# Kirkendall void thickness in a growing bond intermetallic

Two metals A and B react through a compound layer. If A atoms cross the layer faster than B atoms, the A side loses more matter than it receives. The missing volume appears there as vacancies, and those that condense form Kirkendall voids. For a compound layer of thickness x the equivalent void thickness is

h = ε x N_A N_B (r − 1)/(N_A + r N_B).

Here N_A and N_B are the atomic fractions in the compound, with N_A + N_B = 1. The flux ratio is r = J_A/J_B > 1, and ε is the fraction of the vacancies that condenses into voids. The equivalent void thickness is the void volume divided by the nominal bond area.

## 1. Premises and conventions

Geometry and signs. Pure A lies on the left, the compound in the middle and pure B on the right. The coordinate z points from A to B. J_A is the number of A atoms that cross unit area of the compound per unit time toward the right. J_B is the number of B atoms that cross toward the left. Both are positive magnitudes, measured relative to the crystal lattice of the compound. They are called intrinsic fluxes for this reason.

The derivation rests on these premises:

(a) One compound grows, with fixed composition N_A, N_B. The pure metals dissolve none of the other element.

(b) An atom takes up the same volume Ω in pure A, in pure B and in the compound.

(c) Transport is one-dimensional. No atoms enter or leave through the sides of the bond.

(d) Lattice sites are neither created nor destroyed inside the compound, and no voids form there. Sites are created and removed at or beside its two interfaces.

(e) On the A side, a fraction ε of the arriving vacancies condenses into voids that stay. The rest is removed by the closing up of metal A, which is free to move along z. Metal B is free to move along z as well.

(f) r and ε are constant in time. At t = 0 there is neither compound nor void, so x = 0 and h = 0.

## 2. The fluxes are uniform across the layer

The compound holds N_A/Ω atoms of A per unit volume. By (a) and (b) this density is constant in time. In the frame of the compound lattice, conservation of A atoms therefore gives

∂J_A/∂z = −∂(N_A/Ω)/∂t = 0.

The same argument holds for B. The flux J_A that leaves the A interface is thus the flux that reaches the B interface, and J_B is likewise the same at both ends. The fluxes may still change with time.

## 3. Atom balance at the A interface

Consider unit area and unit time. J_B atoms of B arrive from the right. Metal A cannot dissolve them, so they are built into new compound at this interface. Let s₁ be the number of atoms in that new compound. Its B content is N_B s₁, hence

N_B s₁ = J_B, so s₁ = J_B/N_B.

The new compound also contains N_A s₁ atoms of A, which metal A must supply. Metal A supplies in addition the J_A atoms that travel away through the layer. The total number of A atoms taken from the metal is

q_A = J_A + N_A s₁ = J_A + J_B N_A/N_B.

The metal gives up the volume Ω q_A, and the new compound fills the volume Ω s₁. The difference is the volume deficit on the A side:

Ω(q_A − s₁) = Ω[J_A + J_B N_A/N_B − J_B/N_B]
= Ω[J_A − J_B (1 − N_A)/N_B]
= Ω(J_A − J_B).

The last step uses 1 − N_A = N_B. The composition has dropped out of the deficit.

This deficit equals the volume of the arriving vacancies. An atom that moves to the right by a vacancy jump moves a vacancy to the left. The net atom flux to the right is J_A − J_B, so the net vacancy flux to the left is also J_A − J_B. Each vacancy stands for one missing atom of volume Ω.

## 4. Atom balance at the B interface

Here J_A atoms of A arrive and are built into s₂ atoms of new compound:

N_A s₂ = J_A, so s₂ = J_A/N_A.

Metal B supplies the B content of this new compound and the B atoms that travel away:

q_B = J_B + N_B s₂ = J_B + J_A N_B/N_A.

The new compound takes up more volume than metal B gives up. The excess is

Ω(s₂ − q_B) = Ω[J_A (1 − N_B)/N_A − J_B] = Ω(J_A − J_B).

The excess on the B side equals the deficit on the A side. Solid volume is conserved, as premise (b) requires. The excess pushes metal B away from the compound. It does not fill the deficit, because the compound layer lies between the two.

## 5. Growth rate of the compound

The layer gains the volume Ω s₁ per unit area and time at its left edge and Ω s₂ at its right edge. Its thickness therefore grows as

dx/dt = Ω(s₁ + s₂) = Ω(J_A/N_A + J_B/N_B).

On a common denominator, with J_A = r J_B, this is

dx/dt = Ω J_B (N_A + r N_B)/(N_A N_B).

The weights are crossed: the flux of A is multiplied by N_B, and the flux of B by N_A. The reason is that one arriving A atom yields 1/N_A atoms of compound. The scarcer an element is in the compound, the more compound each of its arriving atoms makes.

The metals are consumed in the proportions of the compound. From sections 3 and 4,

q_A = N_A(J_A/N_A + J_B/N_B) = N_A(s₁ + s₂),
q_B = N_B(J_B/N_B + J_A/N_A) = N_B(s₁ + s₂).

A layer of thickness x has thus consumed the thickness N_A x of metal A and N_B x of metal B.

## 6. Void thickness

By premise (e), the fraction ε of the deficit remains as void volume:

dh/dt = ε Ω(J_A − J_B) = ε Ω J_B (r − 1).

Divide this by the growth rate of section 5. The factor Ω J_B cancels:

dh/dx = ε N_A N_B (r − 1)/(N_A + r N_B).

The right side is constant by premises (a) and (f). Integration from x = 0, h = 0 gives

h = ε x N_A N_B (r − 1)/(N_A + r N_B).

This is the stated result. The time dependence of the fluxes has cancelled, so the relation between h and x needs no growth law. If a bond already has a layer x₀ and voids h₀ when the count begins, the same integration gives h − h₀ in place of h and x − x₀ in place of x.

## 7. A second route: where the compound was formed

The same result follows from counting the atoms that have crossed. Let x₁ be the thickness of compound formed at the A interface and x₂ the thickness formed at the B interface, with x₁ + x₂ = x. The plane between the two parts is fixed in the compound lattice. It marks the place where the first compound formed.

From s₁ and s₂,

x₂/x₁ = (J_A/N_A)/(J_B/N_B) = r N_B/N_A.

Together with x₁ + x₂ = x this gives

x₁ = x N_A/(N_A + r N_B),
x₂ = x r N_B/(N_A + r N_B).

All A atoms in part x₂ came across the layer from the left. Their volume per unit area is N_A x₂. All B atoms in part x₁ came across from the right, with volume N_B x₁ per unit area. The net volume that has left the A side is N_A x₂ − N_B x₁, and the fraction ε of it remains as void:

h = ε(N_A x₂ − N_B x₁)
= ε x (N_A r N_B − N_B N_A)/(N_A + r N_B)
= ε x N_A N_B (r − 1)/(N_A + r N_B).

The two routes agree. The second one also shows how r can be read from the position of the marked plane: r = N_A x₂/(N_B x₁).

## 8. Change of the total thickness

Write d = Ω(J_A − J_B) for the deficit rate. On the B side, the excess moves the outer face of metal B outward at the rate d, relative to the compound lattice. On the A side, the part (1 − ε)d of the deficit is closed by metal A, whose outer face moves inward at that rate. The total thickness of the stack, voids included, changes at the rate

d − (1 − ε)d = ε d = dh/dt.

The stack becomes thicker by h. This is the volume balance once more: the solid volume is unchanged, and the voids are added to it.

For ε = 0 the stack keeps its thickness and no voids remain, although the fluxes are unequal. Unequal fluxes therefore do not suffice for voids. Some of the vacancies must also condense.

## 9. Limits, slope and inversion

Define the geometric factor

φ(r) = N_A N_B (r − 1)/(N_A + r N_B), so that h = ε x φ(r).

Equal fluxes. At r = 1, φ = 0. The deficit vanishes because as many atoms arrive on the A side as leave it.

Very unequal fluxes. For r → ∞, φ → N_A. All the compound then forms at the B interface, and every A atom in it has crossed the layer. The volume missing on the A side is that of all A atoms in the compound, N_A x.

Slope. The quotient rule gives

dφ/dr = N_A N_B [(N_A + r N_B) − (r − 1)N_B]/(N_A + r N_B)²
= N_A N_B/(N_A + r N_B)².

The bracket equals N_A + N_B = 1. The slope is positive, so φ rises steadily from 0 toward N_A. Hence, for every finite r > 1 and ε > 0,

0 < h < ε N_A x.

Inversion. Let y = h/x be the measured ratio of void thickness to compound thickness. Then

y(N_A + r N_B) = ε N_A N_B (r − 1).

Collecting the terms with r gives r N_B(ε N_A − y) = N_A(ε N_B + y), so

r = N_A(ε N_B + y)/[N_B(ε N_A − y)].

The denominator is positive by the bound above. The ratio y alone does not fix r, since ε enters too. The marked plane of section 7 gives r without ε, and y then gives ε = y/φ(r).

## 10. What sets the flux ratio and the growth law

To obtain x at a given time and temperature, a flux law is needed. Add these premises:

(g) Both interfaces are in local equilibrium, and the voids leave the driving force and the conducting area unchanged.

(h) Each element is driven by its own chemical potential μ, with no cross terms. The diffusion coefficients D_A and D_B are constant in the layer. Vacancies in the compound have zero chemical potential, and stress is absent.

Counted toward +z for A and toward −z for B, the fluxes are

J_A = −[N_A D_A/(Ω k_B T)] dμ_A/dz,
J_B = +[N_B D_B/(Ω k_B T)] dμ_B/dz.

Measure μ_A from pure A and μ_B from pure B. Let the Gibbs energy of formation of the compound be −G per atom, with G > 0. Since its composition is fixed,

N_A μ_A + N_B μ_B = −G

throughout the layer. At the A interface μ_A = 0. At the B interface μ_B = 0, and therefore μ_A = −G/N_A. Because J_A and D_A are uniform, μ_A is linear in z, with slope −G/(N_A x). This gives

J_A = D_A G/(Ω k_B T x).

Differentiating the relation between the potentials gives N_B dμ_B/dz = −N_A dμ_A/dz = G/x. Hence

J_B = D_B G/(Ω k_B T x).

The atomic fractions cancel in both fluxes, and the flux ratio is

r = J_A/J_B = D_A/D_B.

It is constant at fixed temperature, as premise (f) requires. Insert the fluxes into the growth rate of section 5:

dx/dt = (G/k_B T)(D_A/N_A + D_B/N_B)/x.

Multiplying by 2x and integrating from x = 0 gives the parabolic law

x² = K t, with K = 2(G/k_B T)(D_A/N_A + D_B/N_B).

The void thickness is proportional to x, so it also grows as the square root of time:

h = ε φ(r) √(K t).

A direct time integral confirms this. With x = √(K t), the integral of dt/x from 0 to t is 2√(t/K) = 2x/K. Therefore

h = ε(G/k_B T)(D_A − D_B)(2x/K)
= ε x (D_A − D_B)/(D_A/N_A + D_B/N_B).

Dividing numerator and denominator by D_B and multiplying both by N_A N_B restores ε x φ(r).

## 11. The two cases for CuAl₂

The formula CuAl₂ fixes the fractions at 1/3 for Cu and 2/3 for Al. The label A belongs to the faster element, so there are two cases.

- Cu faster: N_A = 1/3, N_B = 2/3, and φ = 2(r − 1)/[3(2r + 1)]. The voids lie on the Cu side.
- Al faster: N_A = 2/3, N_B = 1/3, and φ = 2(r − 1)/[3(r + 2)]. The voids lie on the Al side.

For the same r > 1 the second value is larger, because 2r + 1 > r + 2. The identity of the faster element therefore decides both the side and the amount of the voids.

Both curves rise from zero at equal fluxes and level off toward the atomic fraction of the faster element, 1/3 for Cu and 2/3 for Al, with the curve for faster Al higher at every r > 1. They show the geometric factor φ = h/(εx) against the flux ratio r, with the composition fixed at CuAl₂.

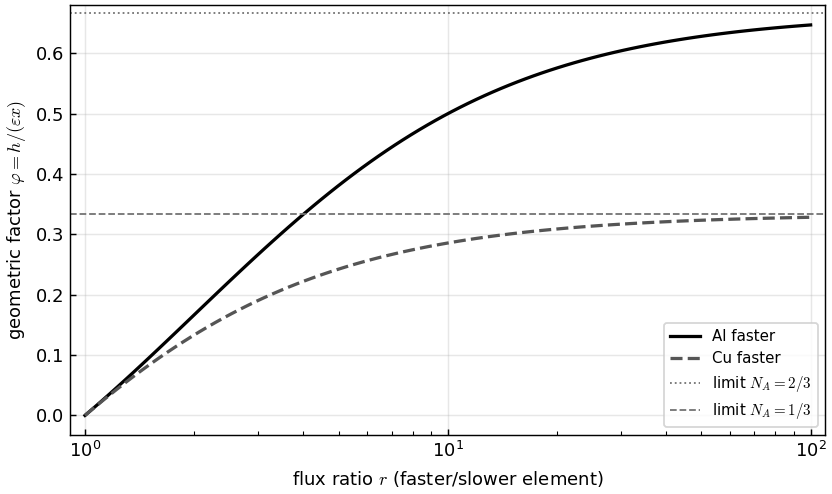

## 12. Numerical illustration: a CuAl₂ layer at 175 °C

Take a model Cu-Al bond in which CuAl₂ is the one growing compound and premises (a) to (h) hold. The bond is held at 175 °C for t = 4 × 10⁶ s. Since 0 °C is 273.15 K, the absolute temperature is T = 448 K. The following parameters are assumed:

- Cu is the faster element, so A = Cu and B = Al
- flux ratio r = 3
- diffusion coefficient of Cu in the layer D_A = 1.5 × 10⁻²⁰ m²/s
- formation energy per atom G = 0.15 eV
- condensed vacancy fraction ε = 0.3

Step 1, growth constant. The flux ratio gives D_B = D_A/r = 5.00 × 10⁻²¹ m²/s. The reduced driving force is G/(k_B T) = 3.88. With N_A = 1/3 and N_B = 2/3,

K = 2(G/k_B T)(D_A/N_A + D_B/N_B) = 4.08 × 10⁻¹⁹ m²/s.

Step 2, compound thickness.

x = √(K t) = 1280 nm.

Step 3, geometric factor.

φ = 2(r − 1)/[3(2r + 1)] = 0.190.

Step 4, void thickness.

h = ε φ x = 73.0 nm.

Check by the second route. The part of the compound formed at the Cu interface is x₁ = 182 nm thick, and the part formed at the Al interface is x₂ = 1090 nm thick. The net volume that has left the Cu side is N_A x₂ − N_B x₁ = 243 nm per unit area. Its condensed fraction is 73.0 nm, in agreement with step 4.

In this model the voids lie on the Cu side of the layer. Spread evenly over the bond area, they would form a gap of 73.0 nm beside 1280 nm of CuAl₂.